# Office hours: two writes per erase, and how many bits they hold

**Lecturer:** A single-level NAND cell has two states. Label them 0 for erased and 1 for programmed, whatever bit value the interface assigns to them. Programming takes a cell from 0 to 1, and an erase returns the whole block to 0. The model has these premises: reads are error-free, and each write may program any chosen set of cells still at 0 and leaves the others as they are.

**Student:** Then one cell holds one bit per erase. If I want two writes, I put the first in half of the page and the second in the other half. The total is still one bit per cell.

**Lecturer:** That split gives one bit. The claim to prove is that $t$ writes can hold a total approaching $\log_2(t+1)$ bits per cell. First, the conventions.

- A page has $n$ cells and state $s_i\in\{0,1\}^n$ after write $i$, with $s_0=0$. Its *weight* is its number of ones. A vector $v$ lies *above* $s$ if it has a 1 wherever $s$ has one.
- Write $i$ stores one of $M_i$ messages. The encoder knows the current state $s_{i-1}$ and the message $m_i$, and from them it fixes a state $s_i$ above $s_{i-1}$.
- The decoder sees $s_i$ and must recover $m_i$ without error, for every sequence of messages. It isn't shown the earlier states.
- The rate of write $i$ is $R_i=\frac1n\log_2 M_i$ bits per cell. The sum capacity $C_t$ is the supremum of $R_1+\dots+R_t$ over all $n$ and all such codes.

The total counts information written between two erases. A later message replaces the earlier one; the page need not hold both at once.

## Problem 1: Beat the split page

*Store two bits in three cells, twice, without an erase.*

**Solution.**

**Lecturer:** Use this table.

| Message | First-write word | Second-write word |
|---|---|---|
| 00 | 000 | 111 |
| 01 | 001 | 110 |
| 10 | 010 | 101 |
| 11 | 100 | 011 |

At the second write, if the new message equals the stored one, program nothing. Otherwise go to the second-write word of the new message.

**Student:** Who says that word can be reached? Perhaps it needs a 0 where I already have a 1.

**Lecturer:** Each second-write word is the complement of the first-write word in its row. It has a 0 exactly where its own first-write word has a 1. A first-write word from a different row has no 1 at that place, since the ones in the first column all sit at different positions. So every change of message is allowed.

**Student:** The decoder doesn't know whether I programmed once or twice.

**Lecturer:** It counts ones. Weight 0 or 1 means the first column, weight 2 or 3 the second. If the message was repeated, the first column still gives the right answer. Two writes of two bits in three cells make a total of $4/3$ bits per cell, which is more than one.

## Problem 2: Find a ceiling

*Show that every code for $t$ writes obeys $R_1+\dots+R_t\le\log_2(t+1)$.*

**Solution.**

**Lecturer:** Follow one cell through the $t$ writes. How many histories can it have?

**Student:** Two choices per write, so $2^t$.

**Lecturer:** A cell at 1 has no choice left. Its history is fixed by the write at which it is programmed, which is one of $t$, or by its never being programmed. That makes $t+1$ histories. A page of $n$ cells therefore has at most $(t+1)^n$ histories $(s_1,\dots,s_t)$.

Now take a message sequence $(m_1,\dots,m_t)$. The encoder turns it into one history. From that history the decoder recovers every $m_i$, so two different message sequences can't share a history. Hence

$$M_1M_2\cdots M_t\le (t+1)^n .$$

Take $\log_2$ and divide by $n$, and the ceiling follows.

**Student:** Your decoder is handicapped. Show it the earlier states as well, and it may do better.

**Lecturer:** The count covers that case. A decoder that sees $s_1,\dots,s_i$ still recovers the messages from the history, so the map from messages to histories stays one-to-one and the ceiling is the same.

## Problem 3: Write without telling the decoder where you started

*Let $w<v\le n$ and $N=\binom{n-w}{v-w}$, with $N\ge 2n$. Put $M=\lfloor N/(2n)\rfloor$. Show that the vectors of weight $v$ can be given $M$ colours so that above every vector of weight $w$ all $M$ colours occur.*

**Student:** Why colours?

**Lecturer:** A colour is a message. The encoder knows the state $s$ of weight $w$ and looks for a vector above it with the wanted colour. The decoder reads the colour of the vector it finds, and it needs no knowledge of $s$.

**Solution.**

**Lecturer:** Colour each vector of weight $v$ independently and uniformly at random. Above a fixed $s$ of weight $w$ there are $N$ vectors of weight $v$, because we choose which $v-w$ of the $n-w$ free cells to program. The probability that a fixed colour is missing among them is

$$\left(1-\frac1M\right)^N\le e^{-N/M}\le e^{-2n},$$

since $1-x\le e^{-x}$ and $M\le N/(2n)$.

There are at most $2^n$ states $s$, and at most $2^n$ colours because $M\le N\le 2^n$. By the union bound, the probability that any colour is missing above any state is at most

$$2^n\cdot 2^n\cdot e^{-2n}=\left(\frac{4}{e^2}\right)^n<1 .$$

**Student:** So it works with some probability. I wanted a code that doesn't fail.

**Lecturer:** You have one. If every colouring failed somewhere, the probability of failure would be 1. It is below 1, so at least one colouring has no failure at all. Fix that colouring and give it to both encoder and decoder. The randomness served to prove existence and plays no part in the code.

## Problem 4: Reach the ceiling

*Show that $C_t=\log_2(t+1)$.*

**Solution.**

**Lecturer:** The ceiling in Problem 2 counts all histories. To come close to it, let the $t+1$ histories of a cell occur equally often. Take $n$ divisible by $t+1$, set $k=n/(t+1)$, and let each write program exactly $k$ fresh cells. Write $i$ then goes from weight $(i-1)k$ to weight $ik$, and Problem 3 supplies its colouring with

$$N_i=\binom{n-(i-1)k}{k},\qquad M_i=\left\lfloor\frac{N_i}{2n}\right\rfloor .$$

**Student:** You need $N_i\ge 2n$ for that.

**Lecturer:** Before write $i$ there are $(t+2-i)k\ge 2k$ free cells, so

$$N_i\ge\binom{2k}{k}=\prod_{j=1}^{k}\frac{k+j}{j}\ge 2^k .$$

For fixed $t$, $2^{n/(t+1)}$ exceeds $2n$ once $n$ is large enough. Then $N_i/(2n)\ge1$, and since $\lfloor x\rfloor\ge x/2$ for $x\ge1$, we get $M_i\ge N_i/(4n)$. The decoder learns $i$ from the weight $ik$ and so knows which colouring to use.

Multiply the numbers of choices. The factorials telescope:

$$N_1N_2\cdots N_t=\frac{n!}{(k!)^{t+1}} .$$

**Student:** And why should that be near $(t+1)^n$?

**Lecturer:** By the multinomial theorem, $(t+1)^n$ is the sum of $n!/(n_0!\,n_1!\cdots n_t!)$ over all non-negative integers $n_0,\dots,n_t$ with sum $n$. There are at most $(n+1)^t$ terms, since $n_1,\dots,n_t$ fix $n_0$. The largest term has equal parts: if $a\ge b+2$ are two of the parts, moving one unit from $a$ to $b$ multiplies the term by $a/(b+1)>1$. The largest term is at least the average, so

$$\frac{n!}{(k!)^{t+1}}\ge\frac{(t+1)^n}{(n+1)^t} .$$

Put this together with $M_i\ge N_i/(4n)$:

$$\sum_{i=1}^t R_i\ \ge\ \log_2(t+1)-\frac{t}{n}\Big[\log_2(n+1)+\log_2(4n)\Big].$$

The bracket grows logarithmically in $n$, so the subtracted term tends to zero as $n\to\infty$. With Problem 2,

$$\boxed{C_t=\log_2(t+1)\ \text{bits per cell}}$$

**Student:** Where did you use that the encoder knows the current state?

**Lecturer:** When it searches above $s_{i-1}$ for the wanted colour. The search starts from the cells that are already programmed.

## Problem 5: Share the total between two writes

*For $t=2$, let the first write program a fraction $p$ of the cells, $0<p<1$. Find the two rates that the colouring reaches for large $n$, and the best $p$ for their sum.*

**Student:** I'd take $p=1/2$. The first write then carries a full bit per cell, and no first write can beat that.

**Solution.**

**Lecturer:** Let us see what it costs. Define

$$h(p)=-p\log_2p-(1-p)\log_2(1-p),\qquad h(0)=0 .$$

Let the first write use all vectors of weight $k_1$, one per message, so $M_1=\binom{n}{k_1}$. With $q=k_1/n$, the binomial expansion of $(q+(1-q))^n=1$ has $n+1$ terms, and the largest is the one with $k_1$ ones. That term equals $\binom{n}{k_1}2^{-nh(q)}$. It is at most 1 and at least $1/(n+1)$, hence

$$\frac{2^{nh(q)}}{n+1}\le\binom{n}{k_1}\le2^{nh(q)} .$$

As $n\to\infty$ with $q\to p$, this gives $R_1\to h(p)$.

For the second write choose $n-k_1$ even and program half of the free cells, using Problem 3. The central binomial coefficient is the largest of the $n-k_1+1$ coefficients that sum to $2^{n-k_1}$, so

$$\frac{2^{n-k_1}}{n+1}\le N\le 2^{n-k_1},\qquad \frac{N}{4n}\le M_2\le N .$$

Therefore $R_2\to1-p$. The sum is

$$f(p)=h(p)+1-p,\qquad f'(p)=\log_2\frac{1-p}{p}-1 .$$

The derivative vanishes at $(1-p)/p=2$, that is, $p=1/3$. It falls as $p$ grows, so this is the maximum. There

$$h(1/3)=\log_2 3-\tfrac23,\qquad f(1/3)=\log_2 3 .$$

**Student:** And mine?

**Lecturer:** Your choice gives $f(1/2)=3/2$. The best split has $R_1=$ 0.9183 and $R_2=2/3$, with sum 1.585 bits per cell. You gave up free cells that were worth more to the second write than the last gain was to the first.

How does the total depend on the share of cells that the first write programs? The plot shows the two limiting rates and their sum against $p$, with half of the remaining free cells programmed in the second write. The sum peaks at $p=1/3$; from there to your $p=1/2$ the first rate still rises, but the second falls by more.

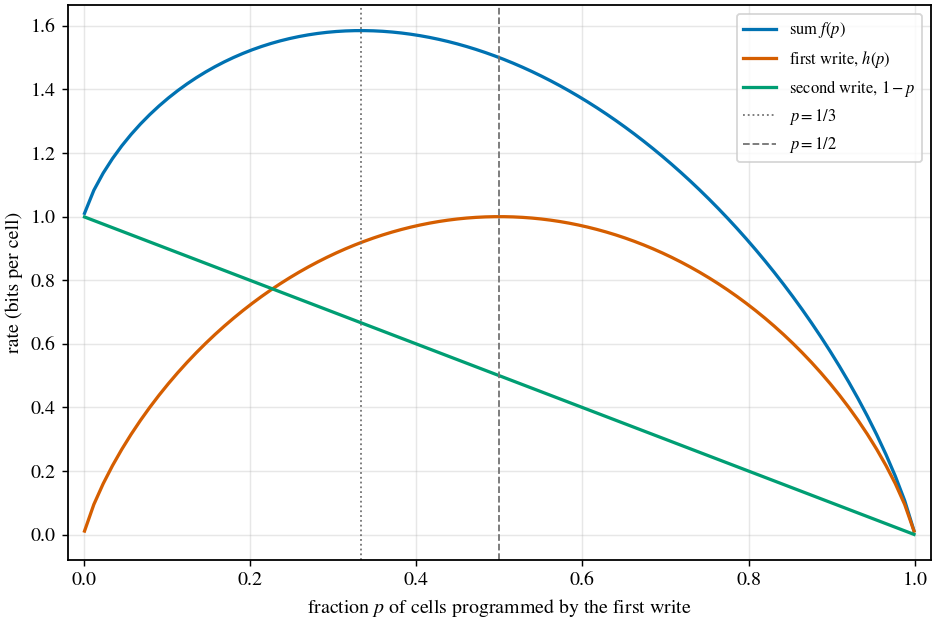

## Problem 6: Two writes per erase on a single-level page

*A single-level NAND page has 120000 cells and is written twice per erase. (a) How close to $\log_2 3$ does Problem 4 guarantee a code at this length? (b) Both writes must now store equally many bits. What is the largest rate per write? (c) A total of 1.2 × 10⁹ bits is to be written to the page. Compare the numbers of erases.*

**Solution.**

**Lecturer:** (a) Here $n$ is divisible by 3 and $2^{n/3}\ge2n$, so the bound of Problem 4 applies with $t=2$. The gap to $\log_2 3$ is at most

$$\frac2n\Big[\log_2(n+1)+\log_2(4n)\Big],$$

which is 6.0 × 10⁻⁴ bits per cell. A code with a sum of at least 1.5844 bits per cell exists at this page length, against the ceiling of 1.5850.

**Student:** But its two writes have different sizes. At the limiting rates of Problem 5 I get 1.102 × 10⁵ bits in the first and 8.000 × 10⁴ in the second. My host sends equal blocks.

**Lecturer:** That is part (b). Problem 5 reaches the rates $h(p)$ and $1-p$, so we make them equal:

$$h(p^*)=1-p^*,\qquad 0<p^*<\tfrac12 .$$

The difference $g(p)=h(p)-(1-p)$ rises strictly on $[0,1/2]$ from $-1$ to $1/2$, so there is one root. It is $p^*=$ 0.2271, and the common rate is $R^*=1-p^*=$ 0.7729 bits per cell.

**Student:** That is the best for your colouring. A cleverer code might get more.

**Lecturer:** It can't. Suppose both writes have rate $R>R^*$, and put $q=1-R<p^*$. After the first write the state has some weight $w$. From there the second write needs $2^{nR}$ different end states, and there are $2^{n-w}$ vectors above the state. So $w\le qn$ for every state that the first write uses. These states number $2^{nR}$, one per message. For $0<q<1/2$, the terms with at most $qn$ ones in the expansion of $(q+(1-q))^n$ give

$$1\ge\sum_{j\le qn}\binom nj q^j(1-q)^{n-j}\ge2^{-nh(q)}\sum_{j\le qn}\binom nj ,$$

because $q/(1-q)<1$ makes $q^j(1-q)^{n-j}$ smallest at the upper end $j=qn$. Hence $2^{nR}\le2^{nh(q)}$, or $1-q\le h(q)$. For $q=0$ the single state of weight 0 gives the same inequality. But $g(q)<0$ for $q<p^*$, a contradiction. So $R^*$ is the largest common rate, approached as $n$ grows.

**Student:** Then each write stores less than a full page.

**Lecturer:** Yes. At the limiting rate, each write holds 9.275 × 10⁴ bits in the 120000 cells. The two together make 1.546 bits per cell, a little below $\log_2 3$; the difference of 0.039 bits per cell is the price of equal blocks.

(c) One erase makes room for at most $n$ bits with a single write, $2nR^*$ bits with two equal writes, and $n\log_2 3$ bits with two writes of free size. Divide the total by each:

| Use of the page | Bits per cell and erase, at most | Erase cycles, at least |
|---|---|---|
| One write | 1 | 10000 |
| Two equal writes | 1.546 | 6469 |
| Two writes of free size | 1.585 | 6309 |

**Student:** So I trade page size for erases.

**Lecturer:** With equal blocks, the page offers the fraction 0.773 of its cells as storage at any one time, and the erase count for the same written volume can approach the fraction 0.647 of the single-write count. No code with two writes per erase brings that fraction below $1/\log_2 3=$ 0.631.